# The oxygen plateau in metal removal by an acidic ligand

**Student:** A metal M is to be carried off as a volatile complex $\mathrm{ML}_z$ by an acidic ligand HL, and oxygen is one of the reactants. By mass action, more oxygen should give more complex. Why should the gain ever stop?

**Lecturer:** Because oxygen also decides which solid lies under the gas. We shall show that, at fixed pressures of HL and water, the equilibrium pressure of the complex rises as $p_{\mathrm{O_2}}^{z/4}$ over the metal and is independent of $p_{\mathrm{O_2}}$ over the oxide $\mathrm{MO}_{z/2}$. There are four premises.

1. The temperature $T$ is fixed and the gas is an ideal mixture. With the standard pressure $p^\circ$ = 100 kPa and the reduced partial pressures $P_i=p_i/p^\circ$, each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln P_i$, where $R$ is the gas constant.
2. The reacting gases are HL, $\mathrm{H_2O}$, $\mathrm{O_2}$ and one monomeric complex $\mathrm{ML}_z$, labelled C, with $z$ a positive integer. An inert carrier may be present. Each HL gives up one proton, and the group L passes intact into the complex.
3. The possible solids are M and $\mathrm{MO}_{z/2}$, and no other condensed phase forms. They are pure, stoichiometric bulk phases whose chemical potentials $\mu_{\mathrm M}$ and $\mu_{\mathrm{ox}}$ are taken to depend on temperature alone. Each is free to form from the other, and some solid is present.
4. Reservoirs hold the partial pressures of HL, water and oxygen fixed. The unknown is $P_{\mathrm C}$.

## Balancing the reactions

**Student:** Start with the exponent. Where does a quarter come from?

**Lecturer:** From conservation of atoms. Write a general solid as $\mathrm{MO}_x$, with $x=0$ for the metal, and let it react with $\alpha$ molecules of HL and $\beta$ of oxygen to give one complex and $\gamma$ molecules of water. The ligand balance gives $\alpha=z$. The hydrogen balance, $\alpha=2\gamma$, gives $\gamma=z/2$. The oxygen balance, $x+2\beta=\gamma$, gives $\beta=(z-2x)/4$. Hence

$$\mathrm{MO}_x+z\,\mathrm{HL}+\frac{z-2x}{4}\,\mathrm{O_2}\rightleftharpoons \mathrm{ML}_z+\frac z2\,\mathrm{H_2O}.\tag{1}$$

For the metal, $x=0$, this is

$$\mathrm M+z\,\mathrm{HL}+\frac z4\,\mathrm{O_2}\rightleftharpoons \mathrm{ML}_z+\frac z2\,\mathrm{H_2O},\tag{2}$$

and for the oxide, $x=z/2$, it is

$$\mathrm{MO}_{z/2}+z\,\mathrm{HL}\rightleftharpoons \mathrm{ML}_z+\frac z2\,\mathrm{H_2O}.\tag{3}$$

Subtracting (3) from (2) leaves the formation of the oxide:

$$\mathrm M+\frac z4\,\mathrm{O_2}\rightleftharpoons \mathrm{MO}_{z/2}.\tag{4}$$

**Student:** The disappearance of oxygen from (3) looks like an accident of bookkeeping.

**Lecturer:** Count electrons instead. Assign the charge $-1$ to L, $+1$ to hydrogen and $-2$ to the oxygen of water and of the oxide. The metal in the complex then has the oxidation state $+z$. An atom of the element must lose $z$ electrons to get there, and one $\mathrm{O_2}$ accepts four, so $z/4$ molecules are needed. In $\mathrm{MO}_{z/2}$ the metal already has the state $+z$. Reaction (3) transfers protons from the ligand to the oxide ions and needs no oxidant.

## The pressure over each solid

**Lecturer:** When a reaction advances by $d\xi$, the Gibbs energy changes by $\Delta G\,d\xi$. Here $\Delta G=\sum_i\nu_i\mu_i$, with the coefficients $\nu_i$ positive for products and negative for reactants. Its standard value $\Delta G^\circ$ defines the equilibrium constant $K=\exp(-\Delta G^\circ/RT)$. Label reactions (2), (3) and (4) by "met", "ox" and "f". Since (2) is the sum of (3) and (4), the standard Gibbs energies add and the constants multiply:

$$K_{\mathrm{met}}=K_{\mathrm{ox}}K_{\mathrm f}.\tag{5}$$

Inserting the chemical potentials of premises 1 and 3 gives

$$\Delta G_{\mathrm{met}}=-RT\ln K_{\mathrm{met}}+RT\ln\frac{P_{\mathrm C}\,P_{\mathrm{H_2O}}^{z/2}}{P_{\mathrm{HL}}^{z}\,P_{\mathrm{O_2}}^{z/4}},$$

$$\Delta G_{\mathrm{ox}}=-RT\ln K_{\mathrm{ox}}+RT\ln\frac{P_{\mathrm C}\,P_{\mathrm{H_2O}}^{z/2}}{P_{\mathrm{HL}}^{z}}.$$

Equilibrium with a solid requires its $\Delta G$ to vanish. Solving each condition for $P_{\mathrm C}$ gives the pressures over the metal and over the oxide:

$$P_{\mathrm{met}}=K_{\mathrm{met}}\frac{P_{\mathrm{HL}}^{z}\,P_{\mathrm{O_2}}^{z/4}}{P_{\mathrm{H_2O}}^{z/2}},\qquad P_{\mathrm{ox}}=K_{\mathrm{ox}}\frac{P_{\mathrm{HL}}^{z}}{P_{\mathrm{H_2O}}^{z/2}}.\tag{6}$$

For a gas with an arbitrary $P_{\mathrm C}$ the two reaction Gibbs energies become

$$\Delta G_{\mathrm{met}}=RT\ln\frac{P_{\mathrm C}}{P_{\mathrm{met}}},\qquad \Delta G_{\mathrm{ox}}=RT\ln\frac{P_{\mathrm C}}{P_{\mathrm{ox}}}.\tag{7}$$

Each solid is therefore consumed when $P_{\mathrm C}$ lies below its own value in (6), and deposited when $P_{\mathrm C}$ lies above it.

## Which solid is stable

**Student:** Now you have two answers for one pressure. I put metal into the reactor, so I choose the first.

**Lecturer:** Premise 3 leaves that choice to the second law. Take $n$ moles of metal atoms in the solid state, with a fraction $f$ of them in the oxide. Making that oxide withdraws $nfz/4$ moles of $\mathrm{O_2}$ from a reservoir of fixed chemical potential. Apart from a constant, the Gibbs energy of solid and reservoir together is

$$\Phi=n\left[(1-f)\,\mu_{\mathrm M}+f\left(\mu_{\mathrm{ox}}-\frac z4\,\mu_{\mathrm{O_2}}\right)\right].$$

Its derivative is the reaction Gibbs energy of (4):

$$\frac1n\frac{d\Phi}{df}=\Delta G_{\mathrm f}=\Delta G_{\mathrm f}^\circ-\frac z4RT\ln P_{\mathrm{O_2}}=-\frac z4RT\ln\frac{P_{\mathrm{O_2}}}{P^*},\tag{8}$$

where the last form defines the threshold

$$P^*=\exp\left(\frac{4\,\Delta G_{\mathrm f}^\circ}{zRT}\right)=K_{\mathrm f}^{-4/z}.\tag{9}$$

Since $\Phi$ is linear in $f$, a nonzero slope puts its minimum at an end of the interval $0\le f\le1$. For $P_{\mathrm{O_2}}<P^*$ the slope is positive, and the solid is metal. For $P_{\mathrm{O_2}}>P^*$ the slope is negative, and the solid is oxide. At $P_{\mathrm{O_2}}=P^*$ the slope vanishes, and the two coexist in any proportion.

**Student:** Then the solid changes abruptly. Shouldn't the pressure of the complex jump too?

**Lecturer:** Divide the two expressions in (6), and use (5) and (9):

$$\frac{P_{\mathrm{met}}}{P_{\mathrm{ox}}}=K_{\mathrm f}\,P_{\mathrm{O_2}}^{z/4}=\left(\frac{P_{\mathrm{O_2}}}{P^*}\right)^{z/4}.\tag{10}$$

The ratio is 1 at the threshold, so the two branches meet there. Taking the stable solid on each side gives the result:

$$\boxed{P_{\mathrm C}=K_{\mathrm{ox}}\frac{P_{\mathrm{HL}}^{z}}{P_{\mathrm{H_2O}}^{z/2}}\;\min\left[1,\left(\frac{P_{\mathrm{O_2}}}{P^*}\right)^{z/4}\right]}\tag{11}$$

The slope of $\ln P_{\mathrm C}$ against $\ln P_{\mathrm{O_2}}$ is $z/4$ below the threshold and zero above it. The ligand and water pressures multiply both branches by the same factor, so they set the height of the plateau. They do not move the corner, which by (9) depends on temperature alone.

## Objections to the plateau

**Student:** Formula (11) picks the smaller of the two pressures. Suppose I keep some bare metal beside the oxide above the threshold. Don't I get the larger one?

**Lecturer:** You get no equilibrium while that metal lasts. By (10), $P_{\mathrm{met}}>P_{\mathrm{ox}}$, so no $P_{\mathrm C}$ makes both expressions in (7) vanish. Below both values, both solids are consumed and $P_{\mathrm C}$ rises. Above both, both are deposited and $P_{\mathrm C}$ falls. Between them, (2) runs forward and (3) runs backward. Their net effect is (4): metal turns into oxide by way of the gas. Once the metal is gone, $P_{\mathrm C}$ settles at $P_{\mathrm{ox}}$. To stay on the rising branch you would have to forbid the oxide to form, against premise 3.

**Student:** But (2) is still a balanced reaction over the oxide, and its law of mass action still contains oxygen. How can oxygen drop out?

**Lecturer:** That law also contains the activity $a_{\mathrm M}$ of the metal, which is 1 when the pure metal is present. Over the oxide, equilibrium of (4) fixes the chemical potential of metal atoms at $\mu_{\mathrm{ox}}-(z/4)\mu_{\mathrm{O_2}}$. Measuring this from the pure metal and using (8) gives

$$a_{\mathrm M}=\exp\left(\frac{\mu_{\mathrm{ox}}-(z/4)\mu_{\mathrm{O_2}}-\mu_{\mathrm M}}{RT}\right)=\left(\frac{P^*}{P_{\mathrm{O_2}}}\right)^{z/4}.\tag{12}$$

Mass action for (2) now reads $P_{\mathrm C}=a_{\mathrm M}P_{\mathrm{met}}$, and by (10) this equals $P_{\mathrm{ox}}$. Added oxygen raises the oxygen factor and lowers the metal activity in the same ratio.

**Student:** Still, if I start with metal and finish with complex, the Gibbs energy released keeps growing with the oxygen pressure. Isn't that a gain?

**Lecturer:** Split it into its two parts with (7) and (10):

$$-\Delta G_{\mathrm{met}}=RT\ln\frac{P_{\mathrm{ox}}}{P_{\mathrm C}}+\frac z4RT\ln\frac{P_{\mathrm{O_2}}}{P^*}.\tag{13}$$

The second term does grow. By (8) it is the Gibbs energy released in forming the oxide, whether or not any metal then leaves the solid. The first term drives the metal from the oxide into the gas, and it contains no oxygen pressure. So "no further gain" means that oxygen beyond $P^*$ raises neither the equilibrium pressure of the complex nor the driving force for volatilising the stable solid. The reservoir must still supply $z/4$ molecules of $\mathrm{O_2}$ for each atom that starts as metal and ends as complex.

## Changing the premises

**Student:** You allowed a single oxide. Could another one lift the pressure above the plateau?

**Lecturer:** Extend premise 3 to any set of pure solids $\mathrm{MO}_x$ that includes $\mathrm{MO}_{z/2}$. Let $\mu_x$ be the chemical potential per mole of metal, and define $\omega_x=\mu_x-(x/2)\mu_{\mathrm{O_2}}$. Then $\Phi/n$ is the average of the $\omega_x$, weighted by the fractions of metal in each solid, so the solid with the least $\omega_x$ is stable. Equilibrium of (1) requires

$$\mu_{\mathrm C}=\omega_x+z\,\mu_{\mathrm{HL}}+\frac z4\,\mu_{\mathrm{O_2}}-\frac z2\,\mu_{\mathrm{H_2O}}.$$

The last three terms are the same for every solid. The least $\omega_x$ therefore gives the least $P_{\mathrm C}$, and since $\mathrm{MO}_{z/2}$ is among the candidates, $P_{\mathrm C}\le P_{\mathrm{ox}}$. Differentiating at fixed ligand and water pressures gives the slope over each solid:

$$\frac{\partial\ln P_{\mathrm C}}{\partial\ln P_{\mathrm{O_2}}}=\frac{z-2x}{4}.\tag{14}$$

A stable lower oxide, $0<x<z/2$, gives a more gently rising segment. A stable higher oxide, $x>z/2$, gives a falling one. The plateau spans the range in which $\mathrm{MO}_{z/2}$ is stable, and no added solid takes the pressure above it.

**Student:** An acid could also attack the metal with no oxygen at all, by releasing hydrogen. Premise 2 hides that route.

**Lecturer:** Then admit $\mathrm{H_2}$ as a further ideal gas, in equilibrium through $\mathrm{H_2}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}$ with the constant $K_{\mathrm w}$:

$$P_{\mathrm{H_2}}=\frac{P_{\mathrm{H_2O}}}{K_{\mathrm w}\,P_{\mathrm{O_2}}^{1/2}}.\tag{15}$$

Your route, $\mathrm M+z\,\mathrm{HL}\rightleftharpoons\mathrm{ML}_z+(z/2)\,\mathrm{H_2}$, is reaction (2) minus $z/2$ times the formation of water. Its constant is $K_{\mathrm{met}}K_{\mathrm w}^{-z/2}$, and over the metal it gives

$$P_{\mathrm C}=K_{\mathrm{met}}K_{\mathrm w}^{-z/2}\,\frac{P_{\mathrm{HL}}^{z}}{P_{\mathrm{H_2}}^{z/2}}=P_{\mathrm{met}},$$

where the last step uses (15). It is the same branch, with the oxygen potential expressed through the ratio of water to hydrogen.

**Student:** And if I dry the gas? Formula (11) diverges as the water pressure goes to zero.

**Lecturer:** Premise 4 has a reservoir remove the water that the reaction makes. Drop that premise, take $z=2$, and let a dry feed with ligand pressure $P_{\mathrm{in}}$ and no complex equilibrate with the stable oxide at constant total pressure. Reaction (3) turns two gas molecules into two, so $P_{\mathrm{HL}}=P_{\mathrm{in}}-2P_{\mathrm C}$ and $P_{\mathrm{H_2O}}=P_{\mathrm C}$. Mass action gives $P_{\mathrm C}^2=K_{\mathrm{ox}}(P_{\mathrm{in}}-2P_{\mathrm C})^2$, and the root with a positive ligand pressure is

$$P_{\mathrm C}=\frac{\sqrt{K_{\mathrm{ox}}}}{1+2\sqrt{K_{\mathrm{ox}}}}\,P_{\mathrm{in}}.$$

This is finite, and at fixed $P_{\mathrm{in}}$ it is again independent of oxygen.

## Zinc, zinc oxide and acetylacetone

**Student:** Go back to fixed pressures and put numbers in.

**Lecturer:** Take a model of zinc and ZnO under acetylacetone, Hacac, with $z=2$. Reactions (2) and (3) become

$$\mathrm{Zn}+2\,\mathrm{Hacac}+\tfrac12\,\mathrm{O_2}\rightleftharpoons\mathrm{Zn(acac)_2}+\mathrm{H_2O},$$

$$\mathrm{ZnO}+2\,\mathrm{Hacac}\rightleftharpoons\mathrm{Zn(acac)_2}+\mathrm{H_2O}.$$

Set the temperature to 500 K, the Hacac pressure to 1000 Pa and the water pressure to 100 Pa. At this temperature assume the round values $\Delta G_{\mathrm f}^\circ$ = −300 kJ/mol for forming the oxide, $\Delta G_{\mathrm{ox}}^\circ$ = 40 kJ/mol for its reaction with the ligand, and $\Delta G_{\mathrm w}^\circ$ = −220 kJ/mol for forming water vapour. All three are assumed parameters, so the results that follow belong to the model.

With $RT$ = 4.16 kJ/mol, the constants are $K_{\mathrm f}$ = 2.19 × 10³¹ and $K_{\mathrm{ox}}$ = 6.63 × 10⁻⁵. Equation (9) puts the corner at $p^*=p^\circ/K_{\mathrm f}^2$ = 2.09 × 10⁻⁵⁸ Pa. The plateau lies at $K_{\mathrm{ox}}\,p_{\mathrm{HL}}^2/p_{\mathrm{H_2O}}$ = 0.663 Pa. Equation (11), with (12) for the activity over the oxide, gives:

| $p_{\mathrm{O_2}}$ (Pa) | Stable solid | $a_{\mathrm{Zn}}$ | Pressure of $\mathrm{Zn(acac)_2}$ (Pa) |
|---|---|---|---|
| 2.09 × 10⁻⁶² | Zn | 1 | 0.00663 |
| 2.09 × 10⁻⁶⁰ | Zn | 1 | 0.0663 |
| 2.09 × 10⁻⁵⁸ | Zn and ZnO | 1 | 0.663 |
| 2.09 × 10⁻⁵⁶ | ZnO | 0.100 | 0.663 |
| 1 | ZnO | 1.44 × 10⁻²⁹ | 0.663 |
| 1000 | ZnO | 4.57 × 10⁻³¹ | 0.663 |

Below the corner, a hundredfold increase in oxygen raises the pressure of the complex tenfold. Above it, the pressure stays constant.

The oxygen pressure runs through the corner $p^*$ in the plot, which shows the pressure of the complex from (11) at 500 K, with Hacac at 1000 Pa and water at 100 Pa. On logarithmic axes it rises with slope 1/2 over Zn and is flat over ZnO, whereas the metal branch of (6) would keep rising if the oxide were forbidden to form. Doubling the Hacac pressure lifts the whole curve by a factor of four and leaves the corner at the same oxygen pressure.

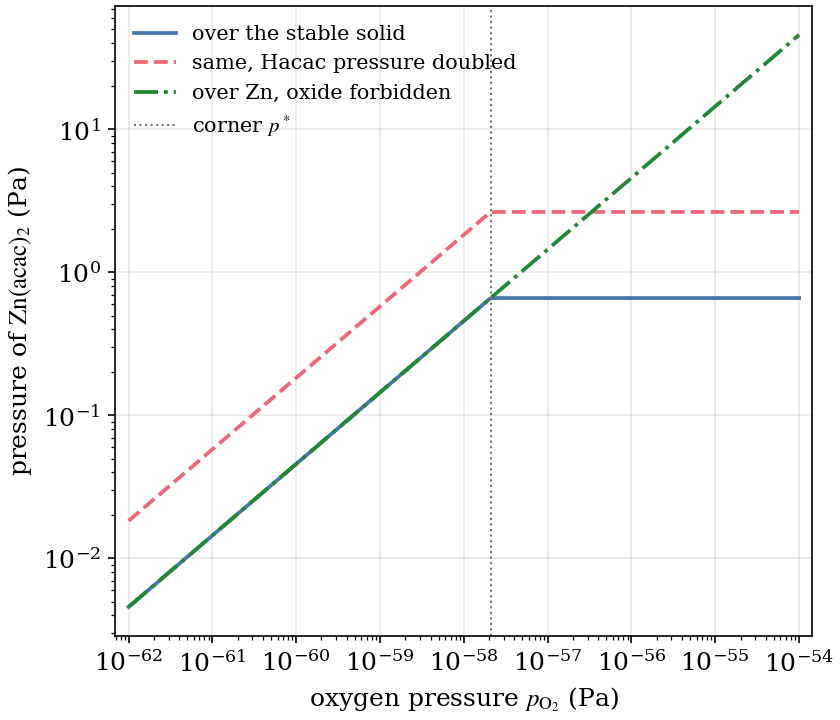

**Student:** At the corner, a volume $V$ = 1000 cm³ holds on average $p^*V/k_{\mathrm B}T$ = 3.0 × 10⁻⁴¹ oxygen molecules, with $k_{\mathrm B}$ the Boltzmann constant. That is less than one. What can such a pressure mean?

**Lecturer:** It stands for the chemical potential $\mu_{\mathrm{O_2}}$, which is how oxygen entered every step, and by (15) a mixture of hydrogen and water can fix that potential. With our water pressure and hydrogen at $p^\circ$, (15) gives an oxygen pressure of 1.1 × 10⁻⁴⁷ Pa, which is 5.2 × 10¹⁰ times $p^*$. Less hydrogen raises it further. At this water pressure the model is therefore on the plateau for every hydrogen pressure up to $p^\circ$, and the metal rows of the table require a more reducing reservoir than any of these mixtures.

**Student:** Then how much oxide can the gas carry away?

**Lecturer:** A volume $V$ drawn off at the equilibrium composition holds $p_{\mathrm C}V/k_{\mathrm B}T$ molecules of complex, each with one zinc atom. The hexagonal wurtzite cell has the volume $\sqrt3\,a^2c/2$ and contains two formula units. The compiled room-temperature lattice constants of ZnO are $a$ = 3.25 Å and $c$ = 5.207 Å (arXiv:1206.3780), and the model takes them as independent of temperature. The volume per formula unit is then $v=\sqrt3\,a^2c/4$ = 23.8 Å³. A film of area $A$, etched uniformly, loses the thickness

$$d=\frac{p_{\mathrm C}\,V\,v}{k_{\mathrm B}T\,A}.$$

For $A$ = 1 cm² and the same volume of 1000 cm³, the model gives $d$ = 22.9 nm. By (11), doubling the Hacac pressure multiplies this thickness by four, and halving the water pressure doubles it. Raising the oxygen pressure from 1 Pa to 1000 Pa leaves it at 22.9 nm.